# Width, speed and wall thickness of macropores in n-type silicon: limits and scaling

A square lattice of pores with pitch $a$ grows into n-type silicon under anodic current. Each pore has a square cross-section of width $d$ and a flat tip. Cover the text after each **Predict** line and write down your own answer first.

## 1. Premises and symbols

- $J$ is the anodic current density averaged over the sample area, counted positive. $J_{PS}$ is the critical current density, counted per projected tip area. In steady growth every tip carries $J_{PS}$, which is taken as independent of $J$, $a$, doping and depth.
- Dissolving one silicon atom passes $n$ elementary charges $q$. The atomic density is $N_{Si}$.
- A wall is passivated, meaning that it carries no current, if depletion regions from its two faces fill it. Section 6 relaxes this zero-current premise.
- The donors, of density $N_D$, are fully ionised. The depletion edge is abrupt, the band bending at a wall is $V$, and the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$.
- Every pore of the lattice keeps growing, and $J\le J_{PS}$.

The working ratio is $s=J/J_{PS}$.

## 2. What dimensions can and cannot tell

**Predict:** can dimensional analysis alone give the pore width?

The relation between $d$, $a$, $J$ and $J_{PS}$ must have the form $d/a=f(s)$. Dimensions leave $f$ open, so a conservation law has to supply it. One lattice cell receives the current $Ja^2$, and its tip passes $J_{PS}d^2$. Equating them gives

$$p=\frac{d^2}{a^2}=s,\qquad d=a\sqrt{\frac{J}{J_{PS}}},$$

where $p$ is the porosity.

For the growth rate, try $v\propto J_{PS}^{\alpha}q^{\beta}N_{Si}^{\gamma}$. Time requires $\alpha=1$, charge requires $\alpha+\beta=0$, and length requires $-2\alpha-3\gamma=1$. Hence $\beta=\gamma=-1$. The dimensionless factor comes from counting charge: in unit time a tip removes $N_{Si}d^2v$ atoms and passes the charge $J_{PS}d^2$, so

$$v=\frac{J_{PS}}{n\,q\,N_{Si}}.$$

**Predict:** you double $J$ while staying below $J_{PS}$. What happens to $v$ and to $d$?

The rate $v$ stays the same and $d$ grows by $\sqrt2$. The extra current widens the pores. The removed volume per sample area and time, $pv=J/(nqN_{Si})$, doubles.

## 3. The depletion length

From $\varepsilon$, $V$ and the charge density $qN_D$, the one power product with the dimension of length is $\sqrt{\varepsilon V/(qN_D)}$. Poisson's equation fixes its factor. In a depleted layer of thickness $W$ the field grows linearly from zero at the inner edge, so

$$V=\int_0^W\frac{qN_D\,x}{\varepsilon}\,dx=\frac{qN_DW^2}{2\varepsilon},\qquad W=\sqrt{\frac{2\varepsilon V}{qN_D}}.$$

A wall has two faces and thickness $t=a-d=a(1-\sqrt s)$. It is passivated if

$$a(1-\sqrt s)\le 2W.$$

With $\kappa=2W/a$ the condition reads $1-\sqrt s\le\kappa$. Pitch, doping, band bending and permittivity therefore enter the wall condition through one group.

**Predict:** a wall is thinner than $2W$. Is the potential drop from its face to its mid-plane still $V$?

No. By symmetry the field vanishes at the mid-plane, and the same integral over a half-thickness gives $qN_Dt^2/(8\varepsilon)=V\,(t/2W)^2$, which is below $V$.

## 4. Small and large regimes

### Current density

For $s\to0$ the pores are narrow, $d=a\sqrt s$, and the wall thickness is $t=a(1-\sqrt s)$. The relative correction to $t=a$ is $-\sqrt s$.

**Predict:** as $J$ approaches $J_{PS}$, does the wall thickness vanish as a square root or linearly?

Set $u=1-s$ and expand:

$$t=a\left(1-\sqrt{1-u}\right)=\frac{au}{2}\left(1+\frac u4+\dots\right).$$

It vanishes linearly. At $s=1$ the walls are gone and the pore picture ends.

The wall condition also sets a lower limit to the current. If $\kappa<1$,

$$s_{min}=(1-\kappa)^2 .$$

If $\kappa\ge1$, walls of every porosity are passivated.

### Pitch

At fixed $s$ the largest passivated pitch is $a_{max}=2W/(1-\sqrt s)$. Its two regimes are

$$a_{max}\simeq 2W(1+\sqrt s)\quad(s\to0),\qquad a_{max}\simeq\frac{4W}{1-s}\left(1-\frac{1-s}{4}\right)\quad(s\to1).$$

### Doping and band bending

The crossover $\kappa=1$ lies at the doping

$$N_c=\frac{8\varepsilon V}{qa^2},\qquad\text{so that}\qquad \kappa=\sqrt{\frac{N_c}{N_D}} .$$

For $N_D\le N_c$ the wall condition sets no lower limit to the current.

**Predict:** just above $N_c$, does $s_{min}$ rise linearly with the excess doping?

Put $N_D=N_c(1+\delta)$. Then $1-\kappa=\delta/2-3\delta^2/8+\dots$, and squaring gives

$$s_{min}=\frac{\delta^2}{4}\left(1-\frac{3\delta}{2}+\dots\right).$$

The rise is quadratic. Far above $N_c$, $s_{min}=1-2\kappa+\kappa^2$ approaches 1, which leaves a current window of relative width $2\sqrt{N_c/N_D}$ to leading order.

Since $\kappa^2\propto V/N_D$, raising $V$ by some factor acts on the walls as lowering $N_D$ by the same factor. The crossover in band bending is $V_a=qN_Da^2/(8\varepsilon)$.

## 5. When does pore density scale with doping?

Let the walls have the largest passivated thickness, $t=2W$. The pore density $1/a^2$ is then the smallest one that keeps the walls passivated.

**Predict:** is this density proportional to $N_D$? Decide first what you hold fixed.

**Fixed porosity and band bending.** From $a=2W/(1-\sqrt p)$,

$$\frac1{a^2}=\frac{(1-\sqrt p)^2}{4W^2}=\frac{(1-\sqrt p)^2\,q}{8\varepsilon V}\,N_D .$$

The density is proportional to $N_D$.

**Fixed pore width and band bending.** Now $a=d+2W$. With $w=d/(2W)\propto\sqrt{N_D}$,

$$\frac{d^2}{a^2}=\frac{w^2}{(1+w)^2}.$$

The two regimes are

$$\frac{d^2}{a^2}\simeq w^2(1-2w)\quad(w\to0),\qquad \frac{d^2}{a^2}\simeq1-\frac2w\quad(w\to\infty).$$

The local exponent is

$$\frac{d\ln(1/a^2)}{d\ln N_D}=\frac{1}{1+w}.$$

It falls from 1 for narrow pores to 0 for wide ones and passes $1/2$ at $w=1$, where the pore is as wide as the wall.

## 6. A small wall current and the limit of depth

Let each wall now carry a small constant current density $j_w$, counted per vertical wall area, with the same $n$. Write $r=j_w/J_{PS}$. A wall face recedes sideways at the rate $rv$. At depth $z$ in a pore of total depth $\ell$, it has done so for a time $(\ell-z)/v$. If the tip width is held at $d$, the local width is

$$d(z)=d+2r(\ell-z).$$

**Predict:** must $J$ stay constant to hold the tip width?

Add tip and wall currents in one cell:

$$Ja^2=J_{PS}d^2+4j_w\int_0^{\ell}d(z)\,dz=J_{PS}\,(d+2r\ell)^2 .$$

So $J$ must rise with depth. With $g=2r\ell/d$ and the starting value $J_0=J_{PS}d^2/a^2$,

$$\frac{J}{J_0}=(1+g)^2\simeq1+2g\quad(g\to0),\qquad \frac{J}{J_0}\simeq g^2\left(1+\frac2g\right)\quad(g\to\infty).$$

The crossover $g=1$ lies at the depth $\ell_g=d/(2r)$. The walls vanish at the mouth when $2r\ell=a-d$, at the depth $\ell_t=(a-d)/(2r)$. The large-$g$ side is therefore reachable if $d<a/2$, that is, if the tip porosity is below $1/4$.

## 7. Numbers for 0.5 ohm cm silicon

The resistivity is 0.5 Ω cm and the pitch 0.7 µm. The static dielectric constant is 11.7 at 300 K (compiled value, Ioffe Institute). The exercise sets $J=$ 3 mA/cm² and a depth of 20 µm.

The other parameters are assumed, so the results belong to this model:

- electron mobility 1200 cm²/(V s), also kept when the doping is varied
- band bending $V=$ 0.5 V
- $J_{PS}=$ 10 mA/cm²
- $n=$ 2.5
- $N_{Si}=$ 5 × 10²² cm⁻³
- wall current density $j_w=$ 0.01 mA/cm², used for the depth estimates

**Pores.** The porosity is 0.300, the width 0.383 µm and the wall thickness 0.317 µm. The tips advance at 4.99 nm/s and need 4010 s for the chosen depth.

**Walls.** From $N_D=1/(q\rho\mu)$, with resistivity $\rho$ and mobility $\mu$, the doping is 1.04 × 10¹⁶ cm⁻³. It gives $W=$ 0.249 µm and $2W=$ 0.499 µm.

**Predict:** are these walls passivated? Would they be at every current?

They are passivated, since $t<2W$. But $\kappa=$ 0.712 is below 1, so a lower limit exists: $J$ must be at least 0.828 mA/cm².

Each row below varies one quantity and keeps the others at their values above. The middle column marks where the walls at the chosen $s$ are just passivated. The last column marks $\kappa=1$, where the lower current limit disappears.

| Varied quantity | Limit at the chosen $s$ | Crossover $\kappa=1$ |
|---|---|---|
| Pitch (µm) | at most 1.10 | 0.499 |
| Doping (cm⁻³) | at most 2.58 × 10¹⁶ | 5.28 × 10¹⁵ |
| Resistivity (Ω cm) | at least 0.202 | 0.985 |
| Band bending (V) | at least 0.202 | 0.985 |

The setting lies between the two columns in every row.

The lower current limit is zero up to the crossover doping $N_c$ and leaves it with zero slope before climbing. It is plotted against doping for a pitch of 0.7 µm, a band bending of 0.5 V and $J_{PS}=$ 10 mA/cm²; walls are passivated on and above the curve. The chosen doping and current meet above it, and at this current the doping could rise to 2.58 × 10¹⁶ cm⁻³, where the horizontal line meets the curve.

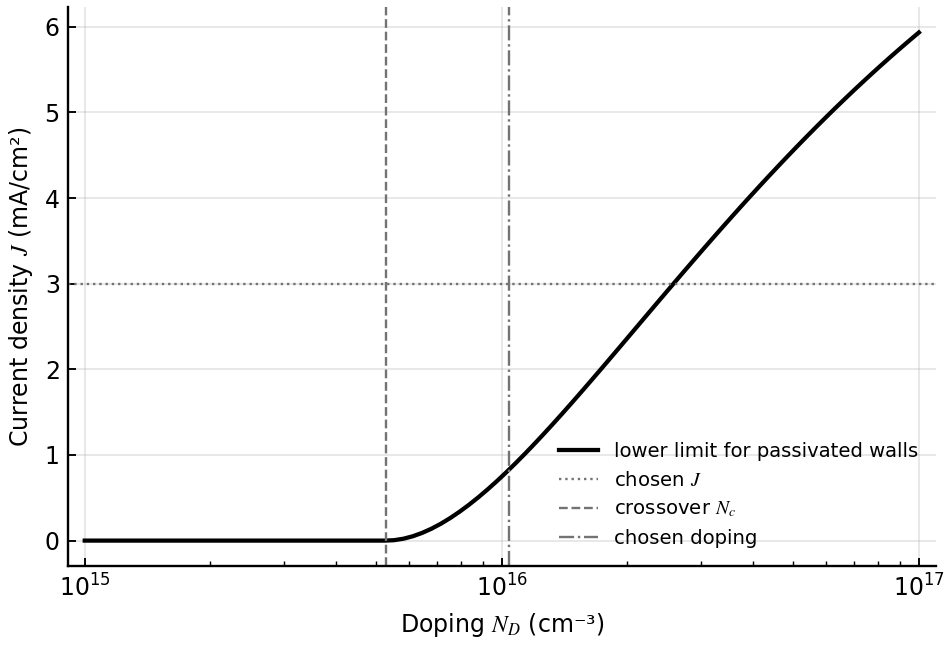

**Density.** At this porosity the smallest pore density with passivated walls is 8.23 × 10⁷ cm⁻². The lattice has 2.04 × 10⁸ cm⁻², which is above that limit. If instead the pore width is fixed at its present value and $t=2W$, then $w=$ 0.769 and the local doping exponent is 0.565.

**Depth.** The assumed wall current widens the mouth by 0.0400 µm by the end of growth. Holding the tip width requires $J$ to rise to 3.66 mA/cm²; the first-order formula gives 3.63 mA/cm². The walls vanish at the mouth at $\ell_t=$ 158 µm, before the crossover depth $\ell_g=$ 192 µm.

**Last prediction:** which change makes the pores deepen faster: a larger $J$, a smaller pitch or a larger $J_{PS}$?

A larger $J_{PS}$, because $v$ contains neither $J$ nor $a$. To keep the same width at the same pitch, $J$ must rise in the same proportion.